Notes: convergence of configuration interaction for two electrons in a parabolic 2D dot

Scales. I measure length in l = √(ħ/m*ω) and energy in ħω. The remaining parameters are λ = e²/(4πεl ħω), the relative angular momentum (m below means |m|) and the cutoff R. Shells are N = 2n + m ≥ 0, and I keep N₁ + N₂ ≤ R. The centre of mass separates. In its ground state I diagonalise

H = −∇² + r²/4 + λ/r, with r = |r₁ − r₂|,

in relative shells 2n + m ≤ R, taking R of the parity of m.

Cusp. Since −∇² acting on r^(m+1)e^(imθ) gives −(2m+1)r^(m−1)e^(imθ), cancelling λ/r requires

ψ ≈ A r^m [1 + λr/(2m+1)] e^(imθ).

The nonanalytic term r^(m+1) gives momentum amplitudes ∝ k^−(m+3). Its oscillator coefficients obey

cₙ² → B n^−(m+3), B = 2^m A²λ² Γ(m+3/2)²/(2m+1)².

Large R, fixed λ. The missing energy is Σ 2n cₙ² over n > R/2, so

ΔE → C R^−(m+1), C = 4^(m+1) A²λ² Γ(m+3/2)²/[(m+1)(2m+1)²].

Thus the error goes as 1/R for a singlet with m = 0 and as 1/R² for a triplet with m = 1, where C = πA²λ²/2. If instead each Nᵢ ≤ R, the space lies between total cutoffs R and 2R. By the variational principle the exponent survives, though C may change.

Correction in R (m = 1). The discarded part has amplitude ∝ k⁻⁴e^(iφ) for k > √R. Its repulsion adds to its kinetic energy the fraction

(4λ/5π√R) ∫₀¹ds s² ∫₀^2π dφ cos φ/√(1+s²−2s cos φ) = 16λ/(15π√R),

because the double integral is 4/3. Hence ΔE ≈ (C/R²)[1 + 16λ/(15π√R)]. The correction reaches one at R× = (16λ/15π)², so the cusp law needs R ≫ λ².

Small λ (m = 1). At λ = 0, A² = 1/(4π). First-order mixing multiplies A by 1 − λ√π ln 2/(2√2), giving

C ≈ (λ²/8)[1 − √(π/2) ln 2 · λ].

The bracket vanishes at λ× = 1.15, which I take as the crossover.

Large λ (m = 1). The potential minimum sits at r₀ = (2λ)^(1/3). The WKB action from there to contact is (3/4)ln(2+√3) r₀². Zero-point energy multiplies the contact amplitude by r₀^(1/2), and matching to I₂(2√(λr)) multiplies it by λ. Therefore

A² ∝ λ^(7/3) exp[−(3/2)ln(2+√3)(2λ)^(2/3)],

and C carries a further λ². This describes the prefactor after R ≫ λ² has been met.

Triplet at λ = √3. Here the relative state is closed-form:

ψ = A r(1 + r/√3)e^(−r²/4)e^(iθ), E = 3.

Normalising over the plane gives A² = 0.0177 and C = 0.0833. This λ lies above λ×, while R× = 0.346 lies below one shell. Diagonalisation against the corrected law, in ħω:

R = 19: ΔE = 2.48 × 10⁻⁴; law 2.62 × 10⁻⁴
R = 99: ΔE = 8.90 × 10⁻⁶; law 9.00 × 10⁻⁶
R = 199: ΔE = 2.18 × 10⁻⁶; law 2.19 × 10⁻⁶

The last two rows give a local exponent of 2.016, against the limit 2.

The computed errors lie slightly below the corrected law and close in on it as R grows, while both descend towards the cusp limit. Plotted is R²ΔE/C, the missing energy divided by its limiting form C/R², for the triplet with m = 1 at fixed λ = √3.

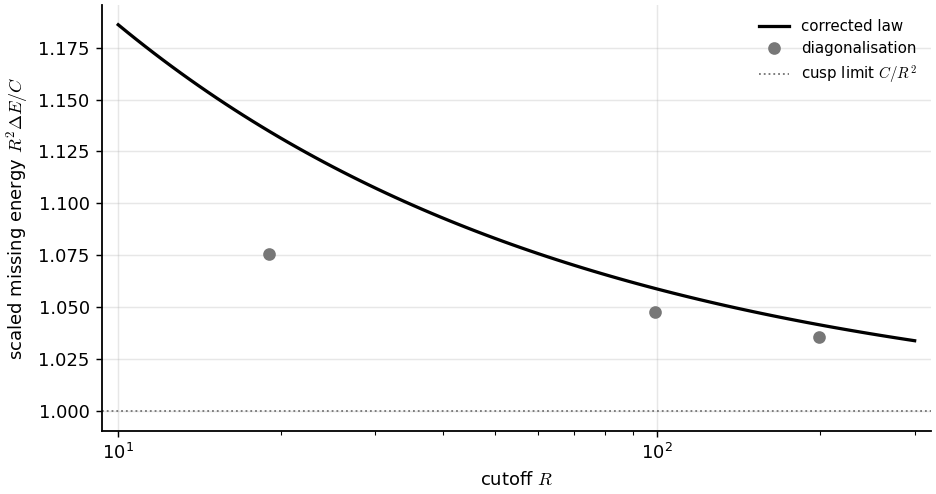

For a model semiconductor dot with assumed effective mass 0.07 mₑ and assumed relative permittivity 12, λ = √3 means ħω = 4.41 meV. At R = 19 the computed error is then 0.00109 meV.